In a superlattice, tunnelling between neighbouring quantum wells spreads one electron level into a miniband of width $W$. An electric field $F$ along the stack breaks the miniband up again into a ladder of levels, one centred on each well, spaced by $eFd$, where $e$ is the elementary charge and $d$ the period. The width $W$ then no longer appears in the line positions, but it can be recovered from their strengths.

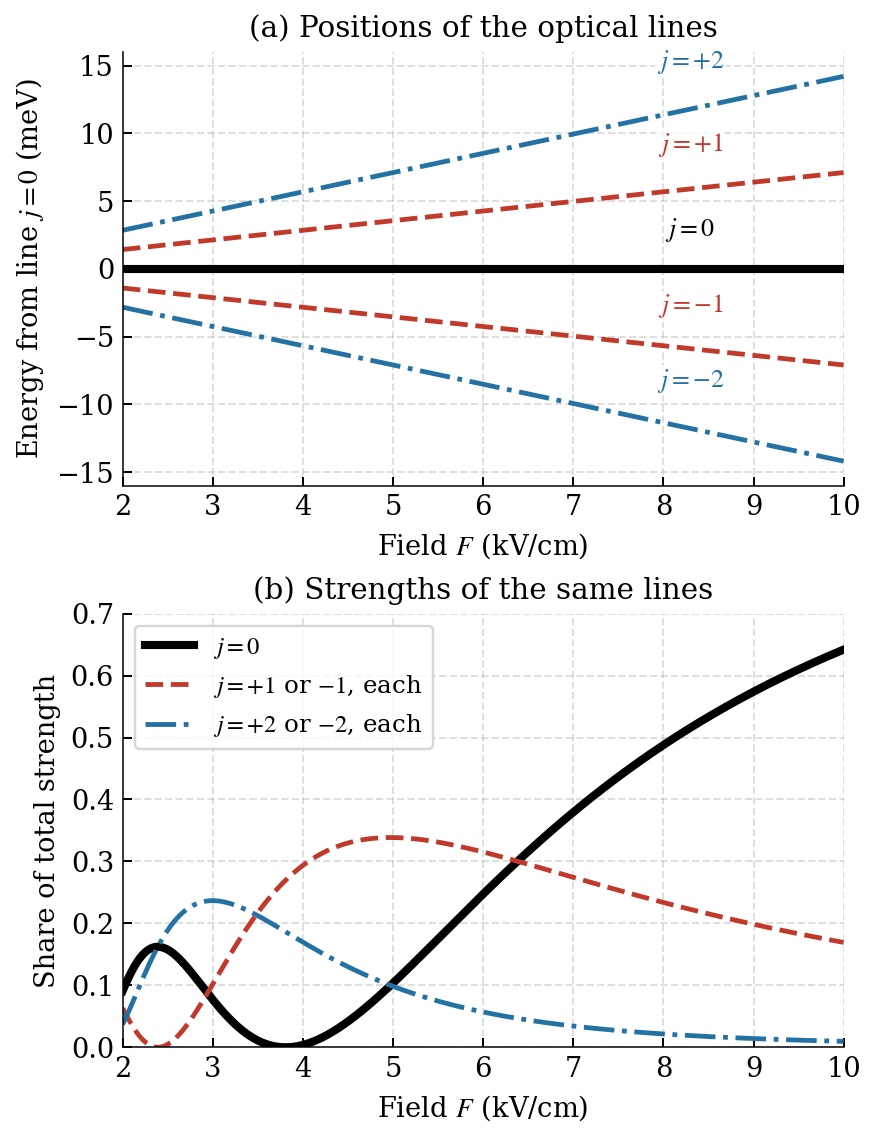

The curves are calculated for an infinite chain with coupling between nearest neighbours only. Light lifts an electron out of a hole state fixed in one well, and line $j$ leads to the ladder state centred $j$ wells away. Its strength is the share of that state found in the hole's well, $J_j(x)^2$, with $J_j$ a Bessel function and

$$x=\frac{W}{2eFd}.$$

Follow the black curve in panel (b) down from the right until it touches zero. There the electron state centred on the hole's well has no amplitude in that very well, and the "vertical" transition is dark. This first happens at $x=2.405$, the first zero of $J_0$.

Now go to the same field in panel (a) and read the height of the $j=+2$ line. That height is $2eFd$, the denominator of $x$, so

$$W = 2.405\times(\text{height of the } j=+2 \text{ line}).$$

You should find about 13 meV.

In a real spectrum the lines, usually a few meV wide, may overlap at this field. A second marker lies where the ladder is more open: the right-hand crossing of the black and red curves, where $J_0^2=J_1^2$ and $x=1.435$. Read the $j=+2$ height at that field and multiply by 1.435. The height has grown and the factor has shrunk, yet the product is the same within reading error. Positions give the ladder's spacing; strengths tell how far each state spreads over the wells, and the two together give the miniband width.

A run of the calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
